# Why this line has three extrema and no fourth

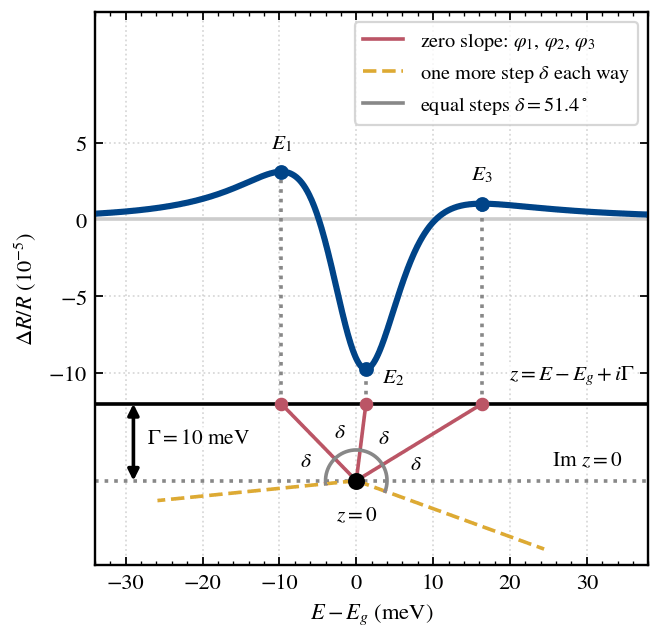

The blue curve is a calculated modulated-reflectance line near an energy gap $E_g$, from the weak-field model of a three-dimensional band edge: $\Delta R/R=\mathrm{Re}[Ce^{i\theta}z^{-5/2}]$, with $z=E-E_g+i\Gamma$, constant amplitude $C$ and phase $\theta$.

Follow each grey dotted vertical down to the black line and read its energy to about half a meV. The angle $\varphi$ of the red ray, measured from the rightward horizontal, then follows from $\cot\varphi=(E-E_g)/\Gamma$.

| Extremum | $E-E_g$ (meV) | $\varphi$ |
|---|---:|---:|
| $E_1$ | −10 | 135° |
| $E_2$ | 1 | 84° |
| $E_3$ | 16 | 32° |

The energy spacings are 11 and 15 meV, but the angular steps are 51° and 52°, equal within the reading error. The slope of the curve varies as $\mathrm{Re}[e^{i\theta}z^{-7/2}]$. It vanishes each time $\tfrac72\varphi$ advances by 180°, so $\varphi$ advances by $180^\circ/3.5=51.4^\circ$.

This also settles the count. As the photon energy runs over all values, $z$ stays on the black line, so only angles between 0° and 180° are available. One more step from the table's ends gives about 186° on one side and −19° on the other. Those are the dashed rays: both point below the horizontal and never meet the black line.

The two rays miss by different margins. Find the one closer to the dotted line $\mathrm{Im}\,z=0$: a fourth extremum would first enter on that side. A turn of about 6° would bring this ray level. Since a change of $\theta$ turns all the rays together by $\Delta\theta/3.5$, that takes a phase change of about 20°. Just beyond it, the ray meets the black line extremely far out, where $|z|^{-5/2}$ is almost zero. The new extremum therefore arrives from infinite distance, with vanishing height, while the other three remain.